## Zivi void fraction: why does my formula miss the minimum of the kinetic energy flux?

I am estimating the void fraction $\alpha$ (the vapour's share of the channel cross-section) at the evaporator outlet of an electronics cooling loop. The loop is a model of an ammonia loop at 1.0 MPa. I assume a liquid density $\rho_l$ of 600 kg/m³ and a vapour density $\rho_v$ of 8 kg/m³. The quality, meaning the vapour's share of the mass flow, is $x$ = 0.2, and the total mass flux is $G$ = 200 kg/(m² s).

**The following attempt is wrong.** Its result is not where a numerical search finds the minimum.

> 1. The flow is separated, with vapour velocity $u_v$ and liquid velocity $u_l$. There is no entrainment and no wall friction.
> 2. Minimising the kinetic energy flux at fixed $x$ and $G$ gives the slip ratio
> $$S=\frac{u_v}{u_l}=\left(\frac{\rho_l}{\rho_v}\right)^{1/3}.$$
> 3. The density ratio therefore enters the void fraction with exponent $1/3$:
> $$\frac{1-\alpha}{\alpha}=\frac{1-x}{x}\left(\frac{\rho_v}{\rho_l}\right)^{1/3}.$$
> 4. Hence
> $$\alpha_{\text{wrong}}=\frac{1}{1+\dfrac{1-x}{x}\left(\dfrac{\rho_v}{\rho_l}\right)^{1/3}},$$
> which is 0.513 for my loop.

The numerical search puts the minimum at $\alpha$ = 0.816. Which line is faulty, and how large is the error?

---

## Answer

Line 3 is faulty. The slip ratio in line 2 is right, but its exponent is not the density exponent of the void fraction. The correct exponent there is $2/3$.

### The symptom

Put the void fraction back into the mass balance and see which slip ratio comes out. Each phase carries its share of the mass flux:

$$xG=\rho_v\,\alpha\,u_v,\qquad (1-x)G=\rho_l\,(1-\alpha)\,u_l .$$

Dividing the first equation by the second and solving for the velocity ratio gives

$$S=\frac{x}{1-x}\,\frac{\rho_l}{\rho_v}\,\frac{1-\alpha}{\alpha}. \tag{1}$$

With line 3 inserted, the quality cancels and

$$S=\frac{\rho_l}{\rho_v}\left(\frac{\rho_v}{\rho_l}\right)^{1/3}=\left(\frac{\rho_l}{\rho_v}\right)^{2/3}.$$

This contradicts line 2 whenever the densities differ. In your loop the attempt starts from a slip ratio of 4.22 and ends with a void fraction that demands 17.8.

Some simple limits do not reveal the mistake. For $x\to0$ the wrong formula gives $\alpha\to0$, for $x\to1$ it gives $\alpha\to1$, and for equal densities it gives $\alpha=x$. The correct formula does the same in all three cases. Recovering the slip ratio is the check that separates them.

### The faulty line

Solve (1) for the ratio of the areas:

$$\frac{1-\alpha}{\alpha}=\frac{1-x}{x}\,\frac{\rho_v}{\rho_l}\,S. \tag{2}$$

The density ratio appears once through the mass balance and a second time through $S$. If $S=(\rho_l/\rho_v)^n$, the two combine to

$$\frac{\rho_v}{\rho_l}\left(\frac{\rho_l}{\rho_v}\right)^{n}=\left(\frac{\rho_v}{\rho_l}\right)^{1-n}.$$

For $n=1/3$ the exponent is $1-1/3=2/3$. Line 3 used $n$ where $1-n$ belongs.

### The mended derivation

The premises are steady one-dimensional flow, a uniform velocity within each phase, fixed densities, no entrained liquid and no wall friction. The closure is the assumption that the flow adopts the void fraction with the least kinetic energy flux at given $x$ and $G$, where $0<x<1$.

Per unit of channel cross-section, the kinetic energy flux is

$$e=\tfrac12\rho_v\alpha u_v^3+\tfrac12\rho_l(1-\alpha)u_l^3 .$$

The mass balance eliminates both velocities:

$$e(\alpha)=\frac{G^3}{2}\left[\frac{x^3}{\rho_v^2\alpha^2}+\frac{(1-x)^3}{\rho_l^2(1-\alpha)^2}\right].$$

Differentiate at fixed $x$, $G$ and densities:

$$\frac{de}{d\alpha}=G^3\left[\frac{(1-x)^3}{\rho_l^2(1-\alpha)^3}-\frac{x^3}{\rho_v^2\alpha^3}\right].$$

Setting this to zero gives

$$\left(\frac{1-\alpha}{\alpha}\right)^3=\left(\frac{1-x}{x}\right)^3\left(\frac{\rho_v}{\rho_l}\right)^2 .$$

The cube root turns the square of the density ratio into the power $2/3$, so

$$\boxed{\alpha=\frac{1}{1+\dfrac{1-x}{x}\left(\dfrac{\rho_v}{\rho_l}\right)^{2/3}}}$$

The second derivative,

$$\frac{d^2e}{d\alpha^2}=3G^3\left[\frac{x^3}{\rho_v^2\alpha^4}+\frac{(1-x)^3}{\rho_l^2(1-\alpha)^4}\right],$$

is positive for $0<\alpha<1$, so the stationary point is the unique minimum. Inserting the boxed result into (1) gives

$$S=\frac{\rho_l}{\rho_v}\left(\frac{\rho_v}{\rho_l}\right)^{2/3}=\left(\frac{\rho_l}{\rho_v}\right)^{1/3},$$

which is line 2 of the attempt. Slip ratio and void fraction now agree.

The minimum itself has the compact value

$$e_{\min}=\frac{G^3}{2}\left[\frac{x}{\rho_v^{2/3}}+\frac{1-x}{\rho_l^{2/3}}\right]^3 .$$

### The size of the error in your loop

The pressure enters these formulas through the two densities alone. Since you assumed those, the numbers below belong to the model loop and are not measured properties of ammonia. The velocities follow from the mass balance, and the mean density is $\rho_m=\alpha\rho_v+(1-\alpha)\rho_l$.

| Quantity | Exponent 2/3 (correct) | Exponent 1/3 (wrong) |
|---|---:|---:|
| Void fraction $\alpha$ | 0.816 | 0.513 |
| Liquid fraction $1-\alpha$ | 0.184 | 0.487 |
| Vapour velocity (m/s) | 6.12 | 9.74 |
| Liquid velocity (m/s) | 1.45 | 0.548 |
| Kinetic energy flux (W/m²) | 919 | 1920 |
| Mean density (kg/m³) | 117 | 296 |

The wrong void fraction is too low by 0.303, which is 37.1 % of the correct value. Its kinetic energy flux is 2.09 times the minimum that the derivation set out to find.

The liquid content per unit channel volume is $(1-\alpha)\rho_l$, so the wrong exponent overstates it by a factor of 2.65. In a vertical riser at this void fraction, the static pressure gradient $\rho_m g$ is overstated by a factor of 2.54.

The direction of the error does not depend on your particular quality. For $\rho_v<\rho_l$, the power $1/3$ of $\rho_v/\rho_l$ is larger than the power $2/3$, so the wrong formula gives too little vapour area for every $0<x<1$.

The worst case also has a closed form. With $r=\rho_l/\rho_v$, setting the $x$-derivative of $\alpha-\alpha_{\text{wrong}}$ to zero gives $(1-x)/x=\sqrt r$. The difference vanishes at $x=0$ and $x=1$ and is positive in between, so this single stationary point is its maximum:

$$x_*=\frac{1}{1+\sqrt r},\qquad (\alpha-\alpha_{\text{wrong}})_{\max}=\frac{r^{1/6}-1}{r^{1/6}+1}=\tanh\!\left(\frac{\ln r}{12}\right).$$

For your assumed densities the largest error in void fraction is 0.345, at a quality of 0.104.

The search for the largest error compares the two void fractions at equal quality, and both are plotted here against $x$ for the assumed densities $\rho_l$ = 600 kg/m³ and $\rho_v$ = 8 kg/m³. The curves come together towards both ends, which is why those limits do not reveal the mistake. In between the wrong formula lies lower throughout, and the vertical gap is widest at the marked quality $x_*$.

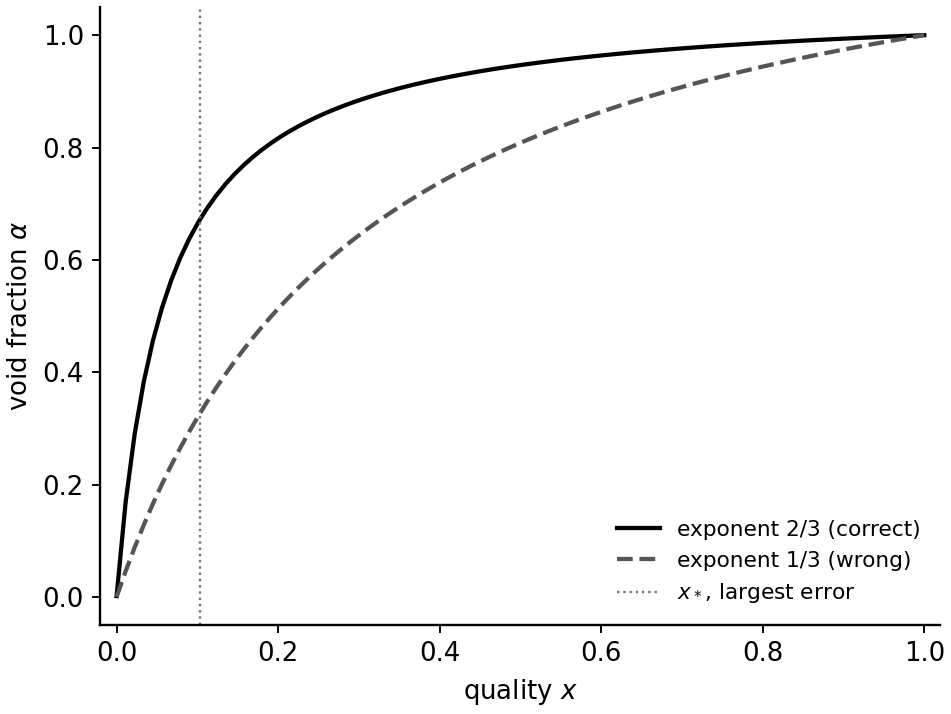

